# Lifshitz secular equation and the mass defect in a cubic crystal

## Statement

**Conventions.** The host is a harmonic crystal of $N$ atoms of mass $M$ with periodic boundary conditions and one atom per primitive cell. Its real symmetric force-constant matrix is $\Phi$. Displacements vary as $u\,e^{-i\omega t}$, with $\omega$ the angular frequency. Define

$$L_0(\omega)=M\omega^2-\Phi,\qquad G_0(\omega)=L_0(\omega)^{-1}.$$

A defect changes the equation of motion from $L_0u=0$ to $(L_0-\delta L)u=0$. A change of mass from $M$ to $M'$ on a site contributes $(M-M')\omega^2$ to the diagonal of $\delta L$ there, and a change of force constants contributes $\Phi'-\Phi$. The coordinates on which $\delta L$ acts form the defect subspace $D$.

**Secular equation.** At a frequency that the host itself does not have, the crystal with the defect has a mode if and only if

$$\det\left[1-G_0(\omega)\,\delta L(\omega)\right]_D=0. \tag{1}$$

**Mass defect.** Let one atom, on a site of cubic symmetry, have mass $M'$ with all force constants unchanged, and let

$$\varepsilon=\frac{M-M'}{M}.$$

Let $g(w)$ be the host's frequency distribution with $\int g\,dw=1$, and $\omega_m$ its highest frequency as $N\to\infty$. A local mode, $\omega>\omega_m$, obeys

$$1=\varepsilon\,\omega^2\int\frac{g(w)\,dw}{\omega^2-w^2}. \tag{2}$$

It exists if and only if $\varepsilon>\varepsilon_c$, where

$$\frac1{\varepsilon_c}=\int\frac{g(w)\,dw}{1-w^2/\omega_m^2}, \tag{3}$$

and $\varepsilon_c=0$ if the integral diverges. Its frequency is then unique, and the mode is threefold degenerate, one mode for each Cartesian direction.

With the moments $\mu_n=\int w^n g\,dw$, the limit $M'/M\to0$ gives

$$\omega^2=\mu_2\,\frac{M-M'}{M'}+\frac{\mu_4}{\mu_2}+O\!\left(\frac{M'}{M}\right). \tag{4}$$

With the normalisation $\sum_l M_l|u_l|^2=1$, the amplitude $u_0$ of the impurity follows from

$$\frac1{Mu_0^2}=\varepsilon^2\omega^4\int\frac{g(w)\,dw}{(\omega^2-w^2)^2}-\varepsilon. \tag{5}$$

The product $M'u_0^2$ is the impurity's share of the kinetic energy of the mode.

## Closed forms for the Debye spectrum

For $g=3w^2/\omega_D^3$ on $0\le w\le\omega_D$ and $z=\omega/\omega_D>1$, equations (2) and (5) become

$$1=3\varepsilon z^2\left[\frac z2\ln\frac{z+1}{z-1}-1\right], \tag{6}$$

$$\frac1{Mu_0^2}=\frac{3\varepsilon}2\left[\frac{\varepsilon z^2}{z^2-1}-1\right]. \tag{7}$$

The bracket in (6) diverges as $z\to1$, so $\varepsilon_c=0$: in this model every lighter impurity has a local mode. The threshold depends on the upper edge of the spectrum. The model spectrum

$$g=\frac{16\,w^2}{\pi\omega_m^3}\sqrt{1-\frac{w^2}{\omega_m^2}},\qquad 0\le w\le\omega_m,$$

is also quadratic at low frequency, but (3) gives $1/\varepsilon_c=4$. There a local mode requires $M'<\tfrac34M$.

## Magnesium in lead

Take Mg on a site of fcc Pb, with the force constants of the host and a Debye spectrum. The masses are 24.305 amu and 207.2 amu, so $\varepsilon=$ 0.8827. The Debye temperature of Pb is 105 K (compiled value listed by Wikipedia). Through $\hbar\omega_D=k_B\theta_D$ it gives $\omega_D=$ 1.37 × 10¹³ rad/s and $\hbar\omega_D=$ 9.05 meV.

The root of (6) is $z=$ 2.2889. The model's local mode therefore lies at $\omega=$ 3.15 × 10¹³ rad/s, or $\hbar\omega=$ 20.7 meV.

The Debye moments are $\mu_2=\tfrac35\omega_D^2$ and $\mu_4=\tfrac37\omega_D^4$. Without its remainder, (4) becomes

$$z^2=\frac35\,\frac{M-M'}{M'}+\frac57,$$

which gives $z=$ 2.2868. Equation (7) gives $M'u_0^2=$ 0.974.

The same formulas give, for other mass ratios:

| $M'/M$ | $z=\omega/\omega_D$ | $M'u_0^2$ |
|---|---|---|
| 0.117 (Mg in Pb) | 2.289 | 0.974 |
| 1/4 | 1.593 | 0.935 |
| 1/2 | 1.173 | 0.801 |
| 3/4 | 1.024 | 0.454 |

Down the table the mode approaches the top of the host spectrum, and the impurity's share of the kinetic energy falls.

The local-mode frequency $z=\omega/\omega_D$ is plotted against the mass ratio $M'/M$ for the Debye spectrum with unchanged force constants, both from (6) and from (4) without its remainder. The two curves nearly coincide for light impurities, including Mg in Pb, and separate as $M'/M$ grows. The approximation eventually falls below the top of the host spectrum, $z=1$, while the root of (6) stays above it.

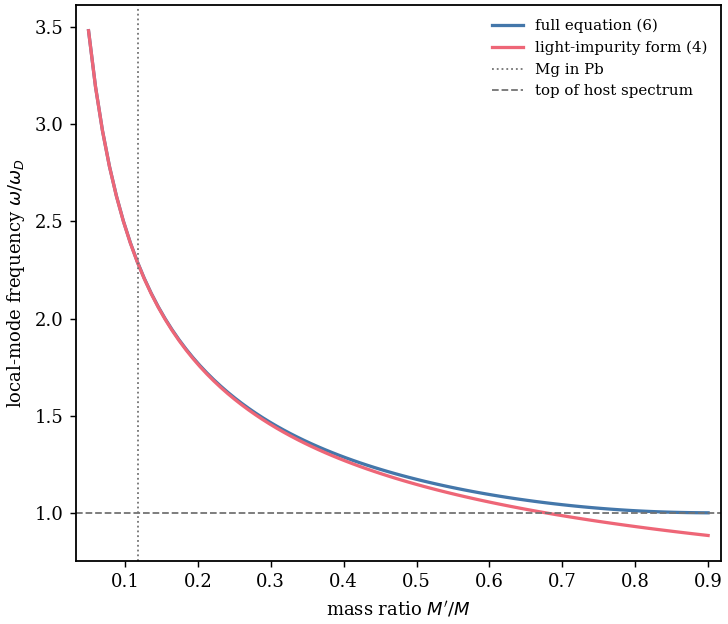

## First derivation: the host Green function

**Secular equation.** Since $L_0$ is invertible at the chosen frequency, $(L_0-\delta L)u=0$ is equivalent to

$$u=G_0\,\delta L\,u. \tag{8}$$

The right side contains $u$ through its part $u_D$ alone. The rows of (8) in $D$ read

$$\left[1-G_0\,\delta L\right]_D u_D=0.$$

If $u_D$ were zero, (8) would give $u=0$. A mode therefore has $u_D\ne0$, and the determinant vanishes. Conversely, if the determinant vanishes, take a nonzero solution $u_D$ and define $u$ on all sites by the right side of (8). This $u$ is a mode. That proves (1).

**The Green function at the site.** Let $e_k$ be the real orthonormal eigenvectors of the host, $\Phi e_k=Mw_k^2e_k$. Then

$$G_0=\frac1M\sum_k\frac{e_ke_k^{T}}{\omega^2-w_k^2}.$$

The $3\times3$ block of $G_0$ at the impurity site commutes with all operations of the cubic point group, so it is a number $G$ times the unit matrix. This number is one third of the trace of the block. All host sites are equivalent, so that trace is $1/N$ of the full trace:

$$G=\frac1M\,\frac1{3N}\sum_{k=1}^{3N}\frac1{\omega^2-w_k^2}\;\longrightarrow\;\frac1M\int\frac{g(w)\,dw}{\omega^2-w^2}\qquad(N\to\infty,\ \omega>\omega_m). \tag{9}$$

For the mass defect $\delta L=\varepsilon M\omega^2$ on the three coordinates of the site. The determinant in (1) is $(1-\varepsilon M\omega^2G)^3$. Its zeros give (2), and the cube gives the threefold degeneracy.

**Threshold.** Write (2) as $1/\varepsilon=F(\omega)$ with

$$F(\omega)=\int\frac{g(w)\,dw}{1-w^2/\omega^2}.$$

For each $w>0$ the integrand decreases as $\omega$ increases. Hence $F$ decreases from $1/\varepsilon_c$ at $\omega\to\omega_m$, by monotone convergence, to 1 at $\omega\to\infty$. It takes each value between these limits once. Since $M'>0$ implies $\varepsilon<1$, a positive $\varepsilon$ has $1/\varepsilon>1$, and a solution exists if and only if $1/\varepsilon<1/\varepsilon_c$. For $\varepsilon\le0$ the right side of (2) is not positive, so there is no solution.

**Light impurity.** Let $\eta=1/\varepsilon-1=M'/(M-M')$. Expanding $F$ in $1/\omega^2$ turns (2) into

$$\eta=\frac{\mu_2}{\omega^2}+\frac{\mu_4}{\omega^4}+O(\omega^{-6}).$$

Insert $\omega^2=\mu_2/\eta+c+O(\eta)$. The terms linear in $\eta$ agree. Those in $\eta^2$ require $-c/\mu_2+\mu_4/\mu_2^2=0$, so $c=\mu_4/\mu_2$. This is (4).

**Amplitude.** Let the impurity move along a unit vector $n$ with amplitude $u_0$. By (8), $u=\varepsilon M\omega^2u_0\,G_0n$, with $n$ placed on the impurity site. The symmetry argument that gave (9) also applies to $G_0^2$, so

$$\sum_l|u_l|^2=\varepsilon^2M^2\omega^4u_0^2\;n^{T}G_0^2\,n=\varepsilon^2\omega^4u_0^2\int\frac{g(w)\,dw}{(\omega^2-w^2)^2}.$$

The normalisation is $M\sum_l|u_l|^2-(M-M')u_0^2=1$, where the subtracted term corrects the mass of the impurity. Division by $Mu_0^2$ gives (5).

## Second derivation: elimination of the surroundings

**Secular equation.** Let $R$ denote the coordinates outside $D$. The defect leaves their equations unchanged:

$$L_{RD}u_D+L_{RR}u_R=0,$$

where the blocks are those of $L_0$. If $L_{RR}$ is invertible, then $u_R=-L_{RR}^{-1}L_{RD}u_D$, and the equations in $D$ become

$$(S-\delta L)\,u_D=0,\qquad S=L_{DD}-L_{DR}L_{RR}^{-1}L_{RD}. \tag{10}$$

A mode has $u_D\ne0$, since otherwise $u_R=0$ too. To identify $S$, consider $L_0u=f$ in the host with $f$ confined to $D$. The same elimination gives $Su_D=f$, while $u=G_0f$. Hence $S^{-1}$ is the block of $G_0$ in $D$, and

$$\det(S-\delta L)=\det S\;\det\left[1-G_0\,\delta L\right]_D .$$

Since $\det S\ne0$, this is (1).

**The impurity in its cage.** Now $D$ is the impurity site 0, and $s=\omega^2>\omega_m^2$. The matrix $\Phi_{RR}$ describes the surroundings with atom 0 held fixed. By Cauchy interlacing its largest eigenvalue does not exceed that of $\Phi$, so $L_{RR}=Ms-\Phi_{RR}$ is positive definite. Cubic symmetry makes the following $3\times3$ blocks multiples of the unit matrix:

$$K=\Phi_{00},\qquad \Sigma(s)=\Phi_{0R}\,(Ms-\Phi_{RR})^{-1}\,\Phi_{R0}.$$

The condition for a mode is

$$h(s)\equiv M's-K-\Sigma(s)=0. \tag{11}$$

For the host atom in the same cage, (10) gives $Ms-K-\Sigma(s)=1/G(s)$, with $G$ the diagonal element of $G_0$. By the equivalence of sites and directions, and Jacobi's formula for the derivative of a determinant,

$$G(s)=\frac{\operatorname{Tr}L_0^{-1}}{3N}=\frac1{3NM}\,\frac{d}{ds}\ln\prod_k M(s-w_k^2)\;\longrightarrow\;\frac1M\int\frac{g(w)\,dw}{s-w^2}.$$

Subtracting the two masses gives

$$h(s)=\frac1{G(s)}-\varepsilon Ms, \tag{12}$$

and $h=0$ is (2).

**Threshold.** The derivative

$$h'(s)=M'+M\,\Phi_{0R}(Ms-\Phi_{RR})^{-2}\Phi_{R0} \tag{13}$$

is at least $M'>0$. So $h$ increases without bound, and it has one zero above $\omega_m^2$ if its limit at the edge is negative, otherwise none. By (12) and (3) that limit is $M\omega_m^2(\varepsilon_c-\varepsilon)$. A local mode exists if and only if $\varepsilon>\varepsilon_c$.

**Light impurity.** Since $\Sigma\ge0$, (11) gives $M's\ge K$. The averages of $\Phi$ and $\Phi^2$ over sites and directions yield

$$K=M\mu_2,\qquad K^2+\Phi_{0R}\Phi_{R0}=M^2\mu_4 .$$

Every local mode therefore satisfies $\omega^2\ge\mu_2M/M'$, the squared frequency of the impurity in a rigid cage. For large $s$, $\Sigma=M(\mu_4-\mu_2^2)/s+O(s^{-2})$, and (11) becomes

$$s=\frac M{M'}\mu_2+\frac{M(\mu_4-\mu_2^2)}{M's}+O\!\left(\frac{M'}M\right).$$

In the second term $M's$ may be replaced by its leading value $M\mu_2$. The result, $s=\mu_2M/M'-\mu_2+\mu_4/\mu_2+O(M'/M)$, is (4).

**Amplitude.** With $u_R=(Ms-\Phi_{RR})^{-1}\Phi_{R0}u_0$, the normalisation sum is $u_0^2$ times the right side of (13). Thus $1/u_0^2=h'(s)$ at the mode. Differentiating (12) instead gives

$$\frac1{u_0^2}=-\frac{G'(s)}{G(s)^2}-\varepsilon M .$$

At the mode $1/G=\varepsilon Ms$, and $G'=-M^{-1}\int g\,dw/(s-w^2)^2$. Division by $M$ gives (5).

## Proof of the Debye forms

With $x=w/\omega_D$ and $\Lambda=\ln[(z+1)/(z-1)]$,

$$\int_0^1\frac{x^2dx}{z^2-x^2}=-1+z^2\int_0^1\frac{dx}{z^2-x^2}=\frac z2\Lambda-1,$$

which turns (2) into (6). Integration by parts gives

$$\int_0^1\frac{x^2dx}{(z^2-x^2)^2}=\frac1{2(z^2-1)}-\frac{\Lambda}{4z}.$$

At the mode, (6) gives $\Lambda/(4z)=1/(2z^2)+1/(6\varepsilon z^4)$. The integral term of (5) is then

$$3\varepsilon^2z^4\left[\frac1{2(z^2-1)}-\frac1{2z^2}-\frac1{6\varepsilon z^4}\right]=\frac{3\varepsilon^2z^2}{2(z^2-1)}-\frac\varepsilon2 ,$$

and subtracting $\varepsilon$ gives (7).

## Check by diagonalisation

Take a periodic simple cubic model crystal of $4\times4\times4$ atoms in which each Cartesian component is coupled to the same component on the nearest neighbours by springs $\kappa$. Let $y=M\omega^2/\kappa$. A ring of four atoms has $y=0,2,2,4$. Sums over three directions give $y=2k$ with weights $2^{-6}\binom6k$, $k=0,\dots,6$, since $(1+2x+x^2)^3=(1+x)^6$. For this finite crystal (2) reads

$$1=\varepsilon y\sum_{k=0}^6\frac{2^{-6}\binom6k}{y-2k}.$$

For an assumed mass ratio $M'/M=$ 0.2 the root above the host frequencies is $y=$ 31.2094. Diagonalising the crystal with the impurity gives 31.2094.

The amplitude can be checked through the frequency. Differentiate $\Phi u=\omega^2\mathcal M u$, with $\mathcal M$ the mass matrix, with respect to $M'$ and multiply by $u^{T}$ from the left. The terms in $du$ cancel, leaving

$$\frac{d\ln\omega^2}{d\ln M'}=-M'u_0^2 .$$

The slope of the diagonalised frequencies, taken between values of $M'$ lowered and raised by the fraction 0.001, gives $M'u_0^2=$ 0.95277, and (5), with the integral replaced by the sum, gives 0.95277.

## What each route assumes

**Both routes** assume harmonic forces and a frequency that the host does not have. For (2) to (5) they also assume unchanged force constants, a site of cubic symmetry, equivalent host sites, and $\omega>\omega_m$ with the limit $N\to\infty$ taken at fixed $\omega$. The Debye spectrum enters (6), (7) and the numbers for Mg in Pb, not the general proofs.

**The first route** uses the complete set of host eigenvectors. It requires $L_0$ to be invertible and places no condition on the surroundings with the defect sites held fixed.

**The second route** uses the host frequencies through a determinant, without the eigenvectors. It also requires $L_{RR}$ to be invertible. Above $\omega_m$ this follows from interlacing; between two host frequencies it is an additional premise in the proof of (1).